# Ammonia entering a lithography-tool vent against the outflow

## Problem

A lithography tool discharges clean air into a room through a straight vent channel of constant cross-section. The room air contains ammonia, which mixes into the channel against the outflow. Let $x$ be the distance from the outlet into the channel, so that the air moves in the direction of $-x$ with speed $U$. A sampling port lies at $x=L$.

**Data**

- Ammonia concentration held at the outlet: $C_o$ = 2.5 × 10¹¹ cm⁻³ (molecules per volume)
- Outflow speed: $U$ = 0.05 m/s
- Distance from outlet to port: $L$ = 0.2 m
- Cross-sectional area of the channel: $A$ = 50 cm²
- Permitted concentration at the port: $C_t$ = 5 × 10⁸ cm⁻³
- Effective diffusivity, an assumed model parameter that covers molecular diffusion and mixing by eddies: $K$ = 0.002 m²/s

**Premises.** The state is steady. $U$ and $K$ are uniform along the channel, and the concentration $C$ is uniform over each cross-section. The walls neither release nor take up ammonia, and no reaction in the air produces or consumes it. $K$ keeps its value when $U$ is changed.

**Tasks**

(a) Treat the channel as very long, with $C\to 0$ far upstream. Derive $C(x)$ and calculate the concentration at the port.

(b) At what depth does the concentration equal $C_t$? Does the port meet the limit?

(c) Find the smallest outflow speed that meets the limit at the port, and the corresponding volume flow.

(d) The channel now has the finite length $H$ = 0.3 m and ends in a plenum where $C=0$ is maintained. For the speed found in (c), calculate the concentration at the port and the net number of ammonia molecules that enter the plenum per second.

## Solution

### (a) Profile in a long channel

Count the flux $J$ as positive when it points into the tool. The outflow contributes $-UC$ and the mixing contributes $-K\,dC/dx$:

$$J=-UC-K\frac{dC}{dx}.$$

In a steady state without sources or sinks, as many molecules leave any section of the channel as enter it. Hence $J$ does not depend on $x$. Division by $K$ and multiplication by $e^{Ux/K}$ give

$$\frac{d}{dx}\left(C\,e^{Ux/K}\right)=-\frac{J}{K}\,e^{Ux/K}.$$

Integration from $0$ to $x$ with $C(0)=C_o$ yields

$$C(x)=\left(C_o+\frac{J}{U}\right)e^{-Ux/K}-\frac{J}{U}. \qquad (1)$$

For $x\to\infty$ the right-hand side tends to $-J/U$. The clean air far upstream requires this limit to be zero, so $J=0$ and

$$C(x)=C_o\,e^{-Ux/K}. \qquad (2)$$

At the port the exponent has the magnitude

$UL/K$ = (0.05 m/s)(0.2 m)/(0.002 m²/s) = 5.

The units cancel, as an exponent requires. The concentration is therefore

$C(L)$ = (2.5 × 10¹¹ cm⁻³) exp(−5) = **1.68 × 10⁹ cm⁻³**.

*Check of the flux balance.* From (2), the slope at the port is $-UC(L)/K$. The inward flux by mixing is then $K\cdot UC(L)/K=UC(L)$, which equals the outward flux carried by the air. Each amounts to 8.42 × 10⁹ cm⁻² s⁻¹, and the net flux is zero.

### (b) Depth at which the limit is reached

Setting $C(x_t)=C_t$ in (2) and taking the logarithm gives

$$x_t=\frac{K}{U}\ln\frac{C_o}{C_t}.$$

The decay length is

$K/U$ = (0.002 m²/s)/(0.05 m/s) = 0.0400 m,

and the logarithm is $\ln(C_o/C_t)$ = 6.21. Thus

$x_t$ = (0.0400 m)(6.21) = **0.249 m**.

This depth is greater than $L$ = 0.2 m. Since $C$ decreases with $x$, the concentration at the port is above $C_t$, and **the limit is not met**.

### (c) Required outflow

The condition $C_o e^{-UL/K}\le C_t$ is equivalent to

$$U\ge U_{\min}=\frac{K}{L}\ln\frac{C_o}{C_t}.$$

With the data,

$U_{\min}$ = (0.002 m²/s)(6.21)/(0.2 m) = **0.06215 m/s**.

The volume flow is the speed times the cross-sectional area:

$Q=U_{\min}A$ = (6.215 cm/s)(50 cm²) = **311 cm³/s**.

### (d) Channel of finite length

Equation (1) still holds, because its derivation used the condition at the outlet and the constancy of $J$. The upstream condition is now $C(H)=0$. Inserted in (1), it gives

$$J=\frac{U C_o}{e^{UH/K}-1}. \qquad (3)$$

This flux is positive: ammonia passes through the channel into the plenum. Substituting (3) into (1) gives the profile

$$C(x)=C_o\,\frac{e^{-Ux/K}-e^{-UH/K}}{1-e^{-UH/K}}. \qquad (4)$$

For $H\to\infty$ with $x$ fixed, (4) becomes (2). At the port, the ratio of the finite-channel value to the long-channel value is

$$\frac{C(L)}{C_o e^{-UL/K}}=\frac{1-e^{-U(H-L)/K}}{1-e^{-UH/K}}. \qquad (5)$$

Because $0<H-L<H$, this ratio is less than 1. Under the stated plenum condition, (2) is therefore an upper bound on the concentration at the port, and the speed from (c) meets the limit in the finite channel too.

The plot below shows the long-channel profile (2) at the original speed of 0.05 m/s and at $U_{\min}$, together with the finite-channel profile (4) at $U_{\min}$, for $K$ = 0.002 m²/s and $H$ = 0.3 m. At the original speed the concentration falls to $C_t$ only beyond the port, whereas at $U_{\min}$ the long-channel profile reaches it exactly there. The finite-channel profile stays close to the long-channel one over most of the length and drops steeply below it near the plenum.

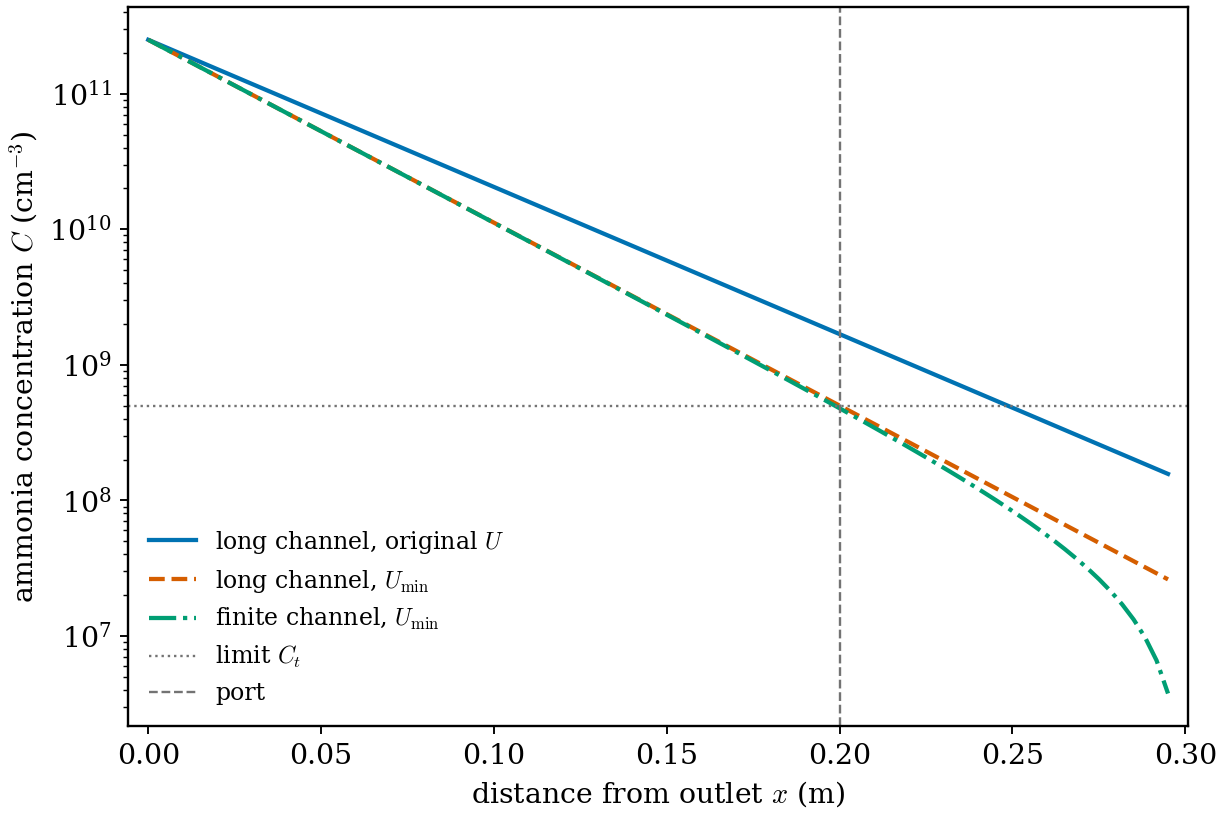

For $U=U_{\min}$ the long-channel value at the port is $C_t$, and

$UH/K$ = (0.06215 m/s)(0.3 m)/(0.002 m²/s) = 9.322.

The ratio (5) is 0.955, so

$C(L)$ = (0.955)(5 × 10⁸ cm⁻³) = **4.78 × 10⁸ cm⁻³**.

The flux into the plenum follows from (3):

$J$ = (6.215 cm/s)(2.5 × 10¹¹ cm⁻³)/[exp(9.322) − 1] = 1.39 × 10⁸ cm⁻² s⁻¹.

Multiplication by the area gives the net rate of entry:

$JA$ = (1.39 × 10⁸ cm⁻² s⁻¹)(50 cm²) = **6.95 × 10⁹ molecules per second**.

The printed intermediate values are rounded; the calculation carries them unrounded.

## Results

| Part | Quantity | Value |
|---|---|---|
| (a) | Port concentration, long channel, original speed | 1.68 × 10⁹ cm⁻³ |
| (b) | Depth at which $C=C_t$ | 0.249 m |
| (c) | Smallest sufficient outflow speed | 0.06215 m/s |
| (c) | Volume flow at this speed | 311 cm³/s |
| (d) | Port concentration, finite channel | 4.78 × 10⁸ cm⁻³ |
| (d) | Net entry into the plenum | 6.95 × 10⁹ s⁻¹ |

These values belong to the model with the assumed diffusivity $K$.